Dear colleague,

At what value does temperature stop the growth of the exchange coupling above the Kondo temperature T_K, and what spin relaxation rate and dynamical susceptibility follow from it? I answer this here for a model impurity spin in a metal, using flow equations. I set ħ = k_B = 1 until the numerical illustration.

1. MODEL AND GENERATOR

The Hamiltonian is H = H₀ + V, with

H₀ = Σ ε_k c†_kσ c_kσ,
V = Σ J_kk′ S·s_kk′,
s_kk′ = ½ Σ c†_kα σ_αβ c_k′β.

The impurity has spin S. Energies are measured from the Fermi level. The band is symmetric about it, with cutoff D ≫ T and constant density of states ρ per spin. The coupling is antiferromagnetic, J > 0, and g = ρJ ≪ 1 is its dimensionless value at the Fermi level.

The flow is dH/dB = [η, H] with Wegner's generator η = [H₀, V]. I split V into parts V_ω that obey [H₀, V_ω] = ω V_ω. The operator s_kk′ has transfer ω = ε_k − ε_k′. Then η = Σ ω V_ω, and since [V_ω, H₀] = −ω V_ω,

dV_ω/dB = −ω² V_ω + Σ_(ω₁+ω₂=ω) ω₁ [V_ω₁, V_ω₂].   (1)

To first order in J the commutator sum drops out, so J_kk′ decays as exp[−B(ε_k − ε_k′)²]. The flow thus removes transfers larger than L = B^(−1/2). Beyond first order I use the parametrisation J_kk′(B) = (g(B)/ρ) exp[−B(ε_k − ε_k′)²], with one running coupling g. The flow starts at L = D with g = g₀.

2. SECOND ORDER: THE KONDO LOGARITHM

Take external states k and k′ at the Fermi level and an intermediate state q with energy ε and occupation n = 1/(e^(ε/T) + 1). Let P = S·s_kq and Q = S·s_qk′. Contracting the q operators gives

PQ → (1 − n) [S(S+1)/4 − ½ S·s_kk′],
QP → −n [S(S+1)/4 + ½ S·s_kk′].

The difference in the signs of S·s comes from the reversed order of the impurity operators. Hence

[P, Q] → S(S+1)/4 − ½ (1 − 2n) S·s_kk′.

In (1), P carries transfer −ε and Q carries +ε. The two orderings contribute −ε[P, Q] + ε[Q, P] = −2ε[P, Q]. Its potential-scattering part is odd in ε and integrates to zero. The spin part is ε(1 − 2n) S·s_kk′, and 1 − 2n = tanh(ε/2T). Therefore

dg/dB = g² ∫ dε ε tanh(ε/2T) exp(−2Bε²).

Since d ln L = −dB/(2B), substituting ε = xL gives

dg/d ln L = −a g²,   a = 2 ∫ dx x tanh(xL/2T) exp(−2x²),   (2)

with x running over the whole real line. For L ≫ T, tanh becomes the sign of x, and a = 1. This is the scaling law dg/d ln L = −g². For L ≪ T, tanh(xL/2T) → xL/2T, and a → √(π/32) L/T. Temperature thus stops the logarithmic growth.

Equation (2) gives d(1/g)/d ln L = a. The value g_T at which g stops follows by integrating this from L = 0 to L = D, with the integral over L done first:

1/g₀ − 1/g_T = ∫₀^D a dL/L = ∫₀^∞ dε tanh(ε/2T) exp(−2ε²/D²)/ε.

For D ≫ T, integration by parts turns the right side into ln(D/κT), with κ = π e^(−γ/2)/√2 = 1.66 and γ Euler's constant. With the definition T_K = D e^(−1/g₀),

g_T = 1/ln(κT/T_K).   (3)

3. THIRD ORDER: WHICH CONTRACTION GROWS

Two first-order parts v₂ and v₃, with transfers ω₂ and ω₃, generate a second-order part K [v₂, v₃]. By (1), for L ≪ D and starting from zero,

dK/dB = −(ω₂+ω₃)² K + (ω₂−ω₃) exp[−B(ω₂²+ω₃²)],
K = (ω₂−ω₃) {exp[−B(ω₂²+ω₃²)] − exp[−B(ω₂+ω₃)²]}/(2ω₂ω₃).   (4)

A third vertex then returns the total transfer to zero. Two kinds of contraction leave one external fermion pair.

In the first kind, one fermion line runs through all three vertices. The transfer of the third vertex is confined to about L. By (4), the weight falls at large values of the remaining transfer as its inverse. The integral up to D therefore yields at most a logarithm ln(D/L), and no factor T/L.

In the second kind, two vertices close into a particle-hole loop and the third, A = J S·s with zero transfer, keeps both external legs. The loop fixes the energy difference of its two states but leaves their mean energy free within the thermal window. This supplies a factor T, so I keep this contraction.

4. THE LOOP TERM

Let x_ω be the first-order vertex of transfer ω without its exponential. Setting ω₃ → 0 in (4) gives the second-order part made from x_ω and A:

V⁽²⁾_ω = B ω exp(−Bω²) [x_ω, A].

At zero total transfer, (1) combines the first-order part at ω with the second-order part at −ω, with prefactor ω − (−ω) = 2ω. Thus

dA/dB = −2B Σ_ω ω² exp(−2Bω²) [x_ω, [x_−ω, A]].   (5)

A second-order part built from x_ω and x_−ω has zero transfer, as A does, so its commutator with A enters (1) with prefactor zero.

The loop average is ⟨s^b_ω s^c_−ω⟩ = δ_bc C(ω), where

C(ω) = ½ρ² ∫ dε n(ε+ω)[1 − n(ε)] = ½ρ² ω/(e^(ω/T) − 1).

The factor ½ is ¼ Tr(σ^b σ^b). The double commutator has four orderings. They need two spin identities, summed over b:

S^b S^b S^a = S(S+1) S^a,
S^b S^a S^b = [S(S+1) − 1] S^a.

Their difference is S^a for any S. The double commutator therefore contracts to J² [C(ω) + C(−ω)] A, with

C(ω) + C(−ω) = ½ρ² ω coth(ω/2T).

Inserting this in (5), and giving all three vertices the current value of g (a replacement that alters terms beyond third order), I obtain

dg/dB = −g³ B ∫ dω ω³ coth(ω/2T) exp(−2Bω²).

With ω = xL, the retained flow becomes

dg/d ln L = −a g² + b g³,   b = 2 ∫ dx x³ coth(xL/2T) exp(−2x²).   (6)

For L ≫ T, coth becomes the sign of x and b = ½. For L ≪ T, coth(xL/2T) → 2T/(xL), and

b → √(π/2) T/L.

The loop term has the positive sign in (6), so it lowers g as L decreases.

5. TWO DIFFERENT SCALES

The retained terms balance when √(π/32) L/T = g √(π/2) T/L, that is, at L = 2√g T. This holds for √g ≪ 1, where the balance lies in the region L ≪ T. Below this scale the loop term is the larger of the two, but it has not yet changed g by much.

To find where it does, start from g_T at a scale L₀ with g_T² T ≪ L₀ ≪ T and keep the loop term:

d(g⁻²)/dL = −√(2π) T/L²,
g⁻²(L) = g_T⁻² + √(2π) (T/L − T/L₀).

For L ≪ L₀ the last term drops out, and

g(L) = g_T / √(1 + L*/L),   L* = √(2π) g_T² T.   (7)

At L = L* the coupling has fallen to g_T/√2. The scale g²T is thus where decoherence changes the coupling by a factor of order one. The value of L* belongs to the third-order flow.

6. RELAXATION RATE AND SUSCEPTIBILITY

The same loop average fixes the spin relaxation rate. In zero field, and to second order in g, the Born–Markov equation reads

d⟨S^a⟩/dt = −½ Γ Σ_b ⟨[S^b, [S^b, S^a]]⟩,
Γ = J² ∫ dt ⟨s^b(t) s^b(0)⟩ = 2πJ² C(0).

It requires Γ ≪ T, which g² ≪ 1 provides. The double commutator sums to 2S^a, and C(0) = ½ρ²T. Hence ⟨S^a⟩ decays at the Korringa rate

Γ = π g_T² T,   L*/Γ = √(2/π).   (8)

The decoherence cutoff and the Korringa rate are therefore the same scale up to this factor.

Now hold the spin in a weak static field and switch the field off at t = 0. The polarisation decays as χ₀ e^(−Γt) per unit field, with χ₀ the static susceptibility. Linear response gives χ(ω) as the transform of minus the time derivative of this decay:

χ(ω) = χ₀ ∫₀^∞ dt Γ e^(−Γt) e^(iωt) = χ₀ Γ/(Γ − iω),
χ″(ω) = χ₀ ωΓ/(ω² + Γ²).   (9)

The loss χ″ peaks at ω = Γ with height χ₀/2.

7. NUMERICAL ILLUSTRATION

Consider a model metal line with dilute, independent impurity spins. The temperature is 4 K and the assumed Kondo temperature is 0.01 K. The numbers below are those of this model, to leading order in g_T.

Equation (3) gives g_T = 0.154. Restoring the constants, (8) becomes Γ = π g_T² k_B T/ħ = 3.89 × 10¹⁰ s⁻¹, or ħΓ = 0.0256 meV. The cutoff from (7) is L* = 0.0204 meV, against a thermal energy k_B T = 0.345 meV. At L = ħΓ the coupling has fallen to 0.746 of g_T.

The flow (7) for T_K = 0.01 K is compared here with the flows for two lower Kondo temperatures, all at T = 4 K and each divided by its own g_T. The lower T_K is, the smaller is g_T, and the further L must fall below T before the coupling drops to g_T/√2 at L = L*.

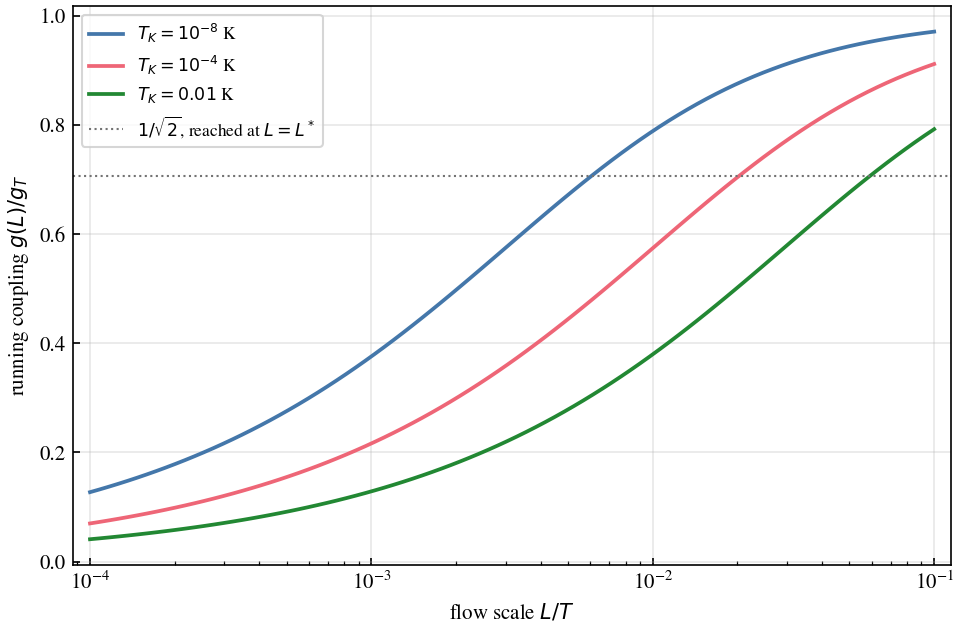

For a drive at angular frequency 10¹⁰ s⁻¹, equation (9) gives χ″/χ₀ = 0.241. The loss peak lies at the higher frequency Γ/2π = 6.20 × 10⁹ Hz.

With best regards,
your theorist